## Plasmon satellites in doped EuO: from spectra to coupling constants

Gd donors supply a EuO crystal with conduction electrons of density $n$. A core level is photoemitted and its line is followed by plasmon satellites. The table lists readings made for this exercise and rounded as data are. The uncertainties are independent standard deviations that include the rounding.

| Reading | Value | Standard deviation |
|---|---|---|
| Electron density $n$ (cm$^{-3}$) | 1.1 × 10²⁰ | 5 × 10¹⁸ |
| Satellite spacing $E_p=\hbar\omega_p$ (meV) | 275 | 5 |
| Normal-incidence reflectance $R$ at photon energy $E_1$ | 0.120 | 0.004 |
| First satellite to main line, $r_1=I_1/I_0$ | 0.20 | 0.01 |
| Second satellite to main line, $r_2=I_2/I_0$ | 0.022 | 0.004 |

The photon energy $E_1=$ 700 meV is taken as free of error. The intensities are those left after the losses of the outgoing electron have been subtracted.

**Problem.** Find the background dielectric constant $\varepsilon$, the band mass $m$, the plasmon cutoff $q_c$ and the polaron coupling $\alpha_{\rm pl}$, each with its standard deviation.

### Premises

SI units are used, and $e>0$. The conduction band is parabolic and isotropic with mass $m$. The energies $E_p$ and $E_1$ are taken to lie so far above the lattice vibrations that the ions do not respond, and below the onset of interband absorption. The compiled gap of EuO, 0.9 eV (Betzinger 2010), exceeds both energies. Damping is left out, and the magnetic permeability at $E_1$ is that of vacuum. Then

$$
\varepsilon(\omega)=\varepsilon\left(1-\frac{\omega_p^2}{\omega^2}\right),\qquad
\omega_p^2=\frac{ne^2}{\varepsilon_0\varepsilon m}. \tag{1}
$$

The satellite model gives the plasmons with $q<q_c$ the common energy $E_p$ and omits modes with $q>q_c$. All plasmons are in their ground state before photoemission.

### The coupling from the plasmon pole

Let a charge at $\mathbf r$ couple to the plasmons through $\sum_{\mathbf q}g_q e^{i\mathbf q\cdot\mathbf r}(b_{\mathbf q}+b^\dagger_{-\mathbf q})$ in a volume $V$. Exchange of one plasmon at energy transfer $\hbar\omega$ gives the interaction

$$
|g_q|^2\left[\frac{1}{\hbar\omega-\hbar\omega_p}-\frac{1}{\hbar\omega+\hbar\omega_p}\right]
=\frac{2\omega_p|g_q|^2}{\hbar(\omega^2-\omega_p^2)} .
$$

It must equal the part of the screened Coulomb interaction that the electron gas adds to the background:

$$
\frac{e^2}{\varepsilon_0Vq^2}\left[\frac{1}{\varepsilon(\omega)}-\frac1\varepsilon\right]
=\frac{e^2}{\varepsilon_0\varepsilon Vq^2}\,\frac{\omega_p^2}{\omega^2-\omega_p^2}.
$$

Equating the two yields

$$
|g_q|^2=\frac{e^2\hbar\omega_p}{2\varepsilon_0\varepsilon Vq^2}. \tag{2}
$$

This has the $q^{-2}$ form of the Fröhlich coupling. The dimensionless constant is defined by the convention

$$
|g_q|^2=\frac{4\pi\alpha_{\rm pl}(\hbar\omega_p)^2}{Vq^2}\,\ell,\qquad \ell=\sqrt{\frac{\hbar}{2m\omega_p}} .
$$

Comparison with (2) gives

$$
\alpha_{\rm pl}=\frac{e^2}{4\pi\varepsilon_0\varepsilon\hbar}\sqrt{\frac{m}{2\hbar\omega_p}} . \tag{3}
$$

Effective atomic units show the density dependence. With $a^*=4\pi\varepsilon_0\varepsilon\hbar^2/(me^2)$, $E^*=\hbar^2/(ma^{*2})$ and $n=3/[4\pi(r_sa^*)^3]$, equation (1) becomes $\hbar\omega_p=E^*\sqrt{3/r_s^3}$, while (3) becomes $\alpha_{\rm pl}=\sqrt{E^*/(2\hbar\omega_p)}$. Hence

$$
\alpha_{\rm pl}=\frac{r_s^{3/4}}{12^{1/4}} . \tag{4}
$$

At fixed $\varepsilon$ and $m$, $r_s\propto n^{-1/3}$, so $\alpha_{\rm pl}\propto n^{-1/4}$ while the spacing grows as $n^{1/2}$.

### Satellites of a recoilless hole

A core hole fixed at the origin has no kinetic energy to exchange with the plasmons. With the hole present, and $E_h$ the removal energy without plasmon relaxation,

$$
H_h=E_h+\sum_{\mathbf q}\left[\hbar\omega_p b_{\mathbf q}^\dagger b_{\mathbf q}+g_qb_{\mathbf q}+g_q^*b_{\mathbf q}^\dagger\right].
$$

The opposite charge of the hole changes the sign of $g_q$ and leaves $|g_q|^2$ as it is. The shifted operators $B_{\mathbf q}=b_{\mathbf q}+g_q^*/(\hbar\omega_p)$ complete the square:

$$
H_h=E_h-a\hbar\omega_p+\hbar\omega_p\sum_{\mathbf q}B_{\mathbf q}^\dagger B_{\mathbf q},\qquad
a=\sum_{q<q_c}\frac{|g_q|^2}{(\hbar\omega_p)^2}.
$$

The initial vacuum of the $b_{\mathbf q}$ is a coherent state of the $B_{\mathbf q}$. The number of $B$ quanta in each mode is therefore Poisson distributed with mean $|g_q|^2/(\hbar\omega_p)^2$. The total number $k$ is a sum of independent Poisson numbers and is itself Poisson distributed:

$$
I_k\propto e^{-a}\frac{a^k}{k!},\qquad E_k=E_h-a\hbar\omega_p+k\hbar\omega_p .
$$

The same spectrum follows from the cumulant form of the hole amplitude,

$$
\langle0|e^{-iH_ht/\hbar}|0\rangle
=e^{-iE_ht/\hbar}\exp\left[a\left(e^{-i\omega_pt}+i\omega_pt-1\right)\right],
$$

when the exponential of $ae^{-i\omega_pt}$ is expanded. The sum over modes is

$$
a=\frac{V}{2\pi^2}\int_0^{q_c}q^2\,\frac{|g_q|^2}{(\hbar\omega_p)^2}\,dq
=\frac{e^2q_c}{4\pi^2\varepsilon_0\varepsilon\hbar\omega_p}
=\frac{2}{\pi}\,\alpha_{\rm pl}\,q_c\ell . \tag{5}
$$

The mass cancels in the last product. At given $\omega_p$ and $\varepsilon$, the satellite strength thus determines $q_c$ and carries no information on $m$.

### Inversion

**Background.** Let $N=\sqrt{\varepsilon(\omega_1)}$ at $\omega_1=E_1/\hbar$. For $N>1$, $\sqrt R=(N-1)/(N+1)$, and with (1)

$$
\varepsilon=\frac{1}{1-u}\left(\frac{1+\sqrt R}{1-\sqrt R}\right)^2,\qquad u=\left(\frac{E_p}{E_1}\right)^2. \tag{6}
$$

The result is $\varepsilon=$ 5.02. The branch $N<1$ would give 0.279, which is excluded because a background of positive polarisability has $\varepsilon>1$.

**Mass.** Equation (1) gives

$$
m=\frac{ne^2\hbar^2}{\varepsilon_0\varepsilon E_p^2}, \tag{7}
$$

or $m=$ 0.400 $m_e$.

**Coupling.** Inserting (7) in (3) expresses the coupling through $n$, $E_p$ and $\varepsilon$:

$$
\alpha_{\rm pl}=\frac{e^2}{4\pi\varepsilon_0\varepsilon}\sqrt{\frac{ne^2}{2\varepsilon_0\varepsilon E_p^3}} . \tag{8}
$$

Its value is 0.886. Equation (4) gives the same number from $r_s=$ 1.95.

**Cutoff.** The Poisson law gives $a=r_1$, so

$$
q_c=\frac{4\pi^2\varepsilon_0\varepsilon E_p r_1}{e^2}, \tag{9}
$$

or 0.0602 Å$^{-1}$. The main line keeps the fraction $e^{-a}=$ 0.819 of the total intensity.

### How the data errors carry through

Write $\rho_X=\sigma_X/X$ for a relative standard deviation. To first order in the errors, the logarithm of (6) gives

$$
\delta\ln\varepsilon=\kappa\,\delta\ln R+\lambda\,\delta\ln E_p,\qquad
\kappa=\frac{2\sqrt R}{1-R},\quad \lambda=\frac{2u}{1-u}.
$$

Here $\kappa=$ 0.787 and $\lambda=$ 0.365. Equations (7) to (9) then give

$$
\begin{aligned}
\delta\ln m&=\delta\ln n-\kappa\,\delta\ln R-(2+\lambda)\,\delta\ln E_p,\\
\delta\ln\alpha_{\rm pl}&=\tfrac12\delta\ln n-\tfrac32\kappa\,\delta\ln R-\tfrac32(1+\lambda)\,\delta\ln E_p,\\
\delta\ln q_c&=\delta\ln r_1+\kappa\,\delta\ln R+(1+\lambda)\,\delta\ln E_p .
\end{aligned}
$$

The readings are independent, so the contributions add in squares. The table lists their magnitudes in percent.

| Parameter | from $n$ | from $R$ | from $E_p$ | from $r_1$ | total |
|---|---|---|---|---|---|
| $\varepsilon$ | 0 | 2.6 | 0.66 | 0 | 2.7 |
| $m$ | 4.5 | 2.6 | 4.3 | 0 | 6.8 |
| $\alpha_{\rm pl}$ | 2.3 | 3.9 | 3.7 | 0 | 5.9 |
| $q_c$ | 0 | 2.6 | 2.5 | 5.0 | 6.2 |

The inferred $\varepsilon$ and $m$ share the errors of $R$ and $E_p$. Their relative covariance is

$$
\mathrm{cov}(\ln\varepsilon,\ln m)=-\kappa^2\rho_R^2-\lambda(2+\lambda)\rho_E^2,
$$

which is negative and corresponds to a correlation coefficient of −0.53. If $\varepsilon$, $m$ and $E_p$ were inserted in (3) as independent quantities, the relative error of $\alpha_{\rm pl}$ would come out as 4.4 percent. The omitted covariance terms add

$$
\kappa^2\rho_R^2+\left[\lambda(2+\lambda)+\lambda+\tfrac12(2+\lambda)\right]\rho_E^2
$$

to the relative variance. Each term is positive, so the independent treatment understates the error. In the product $\varepsilon m$, by contrast, the reflectance error cancels: $\delta\ln(\varepsilon m)=\delta\ln n-2\,\delta\ln E_p$.

### Checks on the inference

**Second satellite.** The Poisson law requires $r_2=r_1^2/2$, which is 0.0200. The difference $D=r_2-r_1^2/2$ is 0.0020, with standard deviation $\sqrt{\sigma_{r_2}^2+r_1^2\sigma_{r_1}^2}=$ 0.0045. Its magnitude is smaller than this deviation, so the second satellite is compatible with the value of $a$ inferred from the first.

**Choice of dielectric constant.** The compiled static constant of EuO is 24 (Kashir 2019). A static constant includes the response of the ions, which the premises exclude at $E_p$ and $E_1$. Used in place of $\varepsilon$, it would turn (7) into a mass of 0.0836 $m_e$ and predict a reflectance of 0.405. That prediction lies 71 standard deviations above the reading.

**Cutoff and pair excitation.** Let the electrons fill both spin states of a single band up to $k_F=(3\pi^2n)^{1/3}=$ 0.148 Å$^{-1}$. An electron that takes up the wavevector $q$ then gains at most the energy $\hbar^2(q^2+2qk_F)/(2m)$. This reaches $E_p$ at

$$
q_L=\sqrt{k_F^2+\frac{2mE_p}{\hbar^2}}-k_F ,
$$

which is 0.0772 Å$^{-1}$. The inferred $q_c$ is smaller, so no plasmon mode in (5) can decay into a single electron–hole pair.

Up to which wavevector does the plasmon energy stay above the pair excitations? The curve shows the largest energy $\hbar^2(q^2+2qk_F)/(2m)$ that an electron can gain, plotted against $q$ with $n=$ 1.1 × 10²⁰ cm$^{-3}$ and $m=$ 0.400 $m_e$ held fixed. At $q_c$ it has risen to 205 meV, still below $E_p=$ 275 meV, which it meets only at $q_L$.

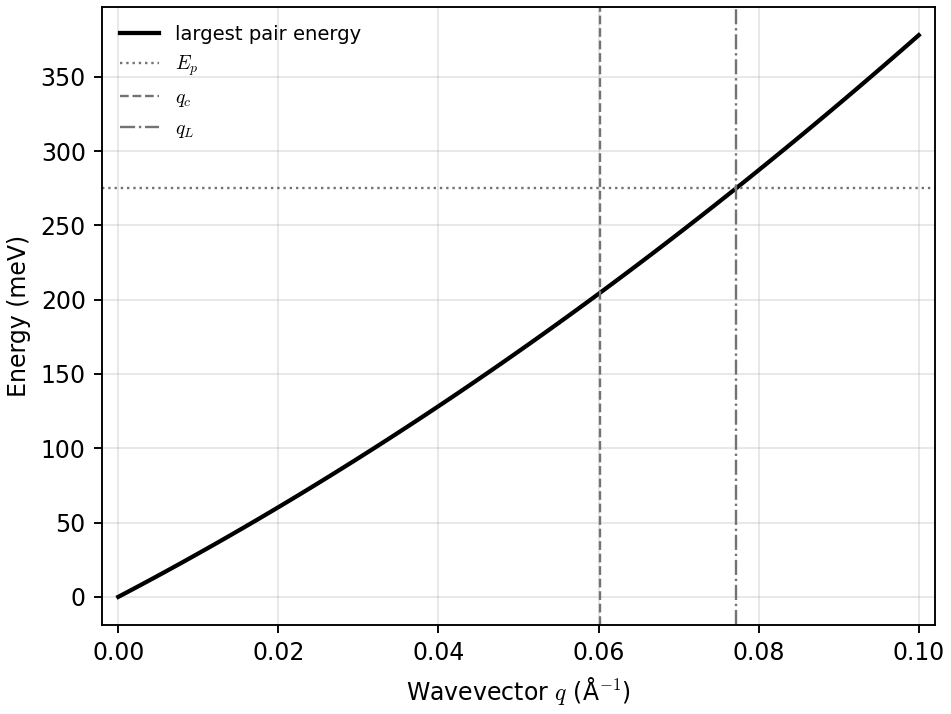

### Result and its density scaling

| Parameter | Inferred value | Standard deviation |
|---|---|---|
| $\varepsilon$ | 5.02 | 0.14 |
| $m/m_e$ | 0.400 | 0.027 |
| $\alpha_{\rm pl}$ | 0.886 | 0.052 |
| $q_c$ (Å$^{-1}$) | 0.0602 | 0.0037 |

For a crystal with four times the density and the same $\varepsilon$ and $m$, the model doubles the spacing to 550 meV and lowers $\alpha_{\rm pl}$ by $\sqrt2$ to 0.627. The satellite strength also needs a rule for the cutoff: if $q_c\propto n^s$, equation (5) gives $a\propto n^{s-1/2}$. With $q_c$ held fixed, $a$ is halved to 0.100.